Survival of H⁺ reflected from Al: a model with two charge states and two legs

Result

An ion approaches a surface with constant normal speed v_in, turns at the plane z = 0 and leaves with constant normal speed v_out. At height z it is neutralised at the rate Γ(z) = A exp(−a z). The probability that it leaves still charged is

P = exp[ −(A/a) (1/v_in + 1/v_out) ].

Two charge states and two straight legs are enough to obtain this formula. The page solves that model in closed form, puts in numbers for H⁺ at 300 eV on Al, and compares the outcome with the survival law for a general rate.

Premises and conventions

• z is the height above the turning plane, positive on the vacuum side. A is therefore the rate at the turning plane, and 1/a is the decay length of the rate.
• v_in and v_out are positive magnitudes of the velocity components along the surface normal.
• The normal velocity changes from −v_in to +v_out instantaneously at t = 0. The ion starts and ends far from the surface, at a z → ∞.
• A neutralised particle stays neutral.
• The rate depends on z alone, not on speed or on lateral position.

The two-state model

Let p₊ and p₀ be the probabilities of finding the particle charged and neutral. They obey

dp₊/dt = −Γ p₊
dp₀/dt = +Γ p₊

With the column p = (p₊, p₀), this is dp/dt = Γ(z(t)) G p, where the matrix G has the rows (−1, 0) and (1, 0).

G does not depend on time, so the generators Γ G at different times commute. The propagator over a leg is then exp(q G), where q is the time integral of Γ over that leg.

Multiplication gives G² = −G, and hence Gⁿ = (−1)ⁿ⁻¹ G for n ≥ 1. The exponential series sums to

exp(q G) = 1 + (1 − e^(−q)) G,

where the first 1 is the unit matrix. Its charged-to-charged element is e^(−q).

The two exponents

On the way in, z = −v_in t for t < 0. On the way out, z = v_out t for t > 0. Therefore

q_in = ∫ from −∞ to 0 of A exp(a v_in t) dt = A/(a v_in)
q_out = ∫ from 0 to ∞ of A exp(−a v_out t) dt = A/(a v_out)

Both legs together have the propagator exp(q_out G) exp(q_in G) = exp[(q_in + q_out) G]. Its charged-to-charged element is

P = e^(−q_in) e^(−q_out) = exp[ −(A/a) (1/v_in + 1/v_out) ].

This is the stated result. The survival factors multiply because an ion that leaves charged must have survived both legs.

Speeds for H⁺ on Al

The ion has the proton mass m and the energy E₀ = 300 eV. It arrives at α = 30° from the normal and leaves at β = 60° from the normal, in the same plane of incidence and on the forward side. With the lateral component written first, the directions of flight are (sin α, −cos α) and (sin β, cos β). Their scalar product is −cos(α + β) = 0, so the ion is deflected through a right angle.

Take the reflection as one elastic collision with a free Al atom at rest, of mass M = 26.98 amu. Let E₁ be the ion energy afterwards. Because the initial and final ion momenta are perpendicular, the squared recoil momentum is the sum of their squares, 2m(E₀ + E₁). Energy conservation then reads

E₀ − E₁ = (m/M)(E₀ + E₁), so E₁ = K E₀ with K = (M − m)/(M + m).

Here K = 0.9280. The total speeds are

before the collision: v₀ = √(2E₀/m) = 240 km/s
after the collision: v₁ = √K v₀ = 231 km/s

The normal speeds are

v_in = v₀ cos α = 208 km/s
v_out = v₁ cos β = 115 km/s

Survival in numbers

The rate parameters are assumed: A = 4 × 10¹⁵ s⁻¹ and a = 20 nm⁻¹. The survival probabilities below are therefore results of the model, not measured properties of Al. The ratio A/a is a speed, here 200 km/s.

Way in: q_in = 0.963, survival factor 0.382
Way out: q_out = 1.73, survival factor 0.177
Both legs: q_in + q_out = 2.70, P = 0.0675

Of all incoming ions, a fraction 0.618 is neutralised on the way in and a fraction 0.314 on the way out. The way out has the larger exponent, yet it accounts for fewer neutralisations, because fewer ions are still charged when it begins.

Comparison with the general statement

For any rate Γ(z) with a finite time integral along the path, and with no return from neutral to charged, the equation for p₊ integrates to

P = exp[ −∫ Γ(z(t)) dt ].

Constant normal speeds turn the time integral into

(1/v_in + 1/v_out) ∫ from 0 to ∞ of Γ(z) dz.

The exponential rate has the height integral A/a, which gives the model's formula again. Integrating the rate numerically along the path, without using A/a for the integral, gives P = 0.067521. The product of the two matrix propagators gives 0.067521.

What the formula tells you

1. Where the exponent builds up. The part of either exponent collected between the turning plane and height z is the fraction 1 − exp(−a z). Nine tenths is collected below z = ln(10)/a, which is 0.115 nm here. This height does not depend on the speeds.

2. What a survival probability determines. P contains A and a through their ratio. With known normal speeds,

A/a = −ln P / (1/v_in + 1/v_out).

One value of P therefore fixes A/a but not A and a separately. Doubling both leaves P unchanged.

3. How P changes with energy. Hold A, a, K and both angles fixed. Both normal speeds then scale as √E₀, and ln P scales as 1/√E₀. Raising the energy by a factor of 4 halves the exponent, so the new survival probability is the square root of the old one. At 1200 eV the model gives 0.260.

The survival factors of the way in and the way out are compared with their product P as the energy E₀ varies, for A = 4 × 10¹⁵ s⁻¹, a = 20 nm⁻¹, K = 0.9280 and angles of 30° and 60° from the normal. All three rise with energy. The way out has the smaller factor throughout, and P lies below both.

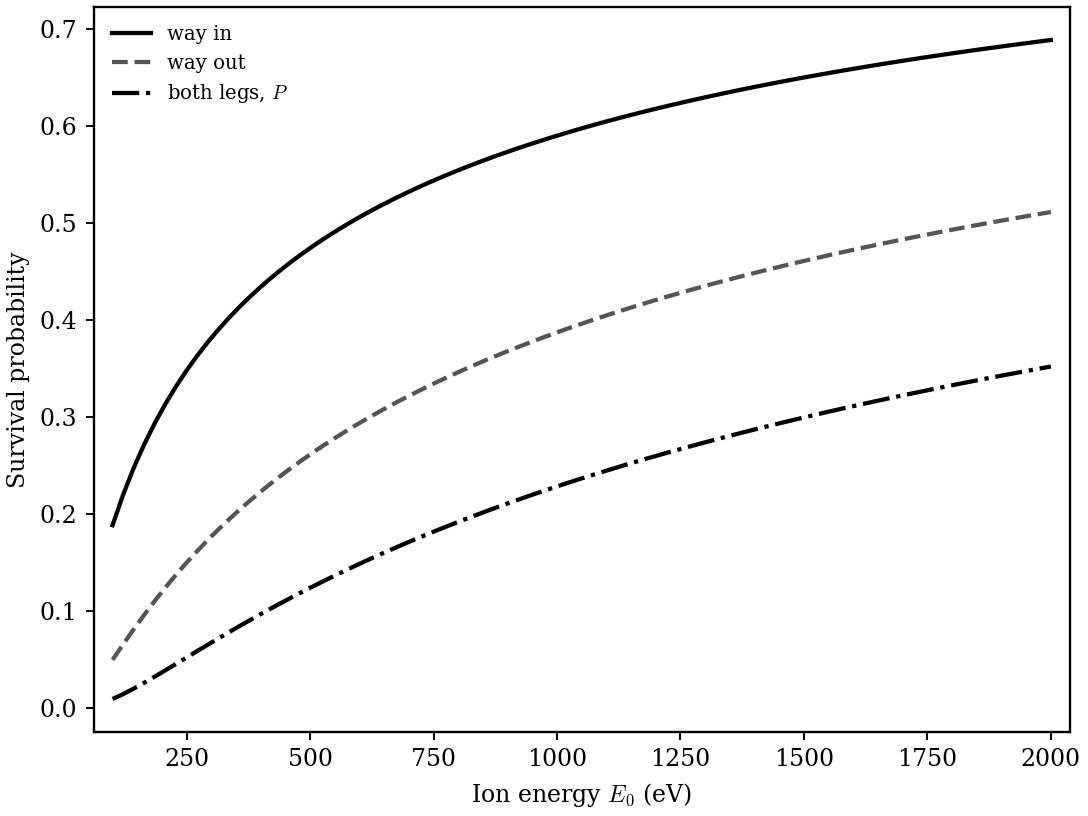

Two slips to avoid

Total speed in place of normal speed. Putting v₀ and v₁ into the formula gives 0.183 instead of 0.0675. The error raises P because the total speeds exceed the normal ones, which shortens the calculated time near the surface.

A rate constant referred to another plane. Suppose the rate is given as B exp(−a Z), with Z measured from some other plane, and the ion turns at Z = Z_t. Then Z = Z_t + z, and the constant to use is

A = B exp(−a Z_t).

Using B itself would count the rate from Z = 0 instead of from the turning point. If the turning point moves with energy, A changes too, and the square-root rule in item 3 no longer follows from its premises.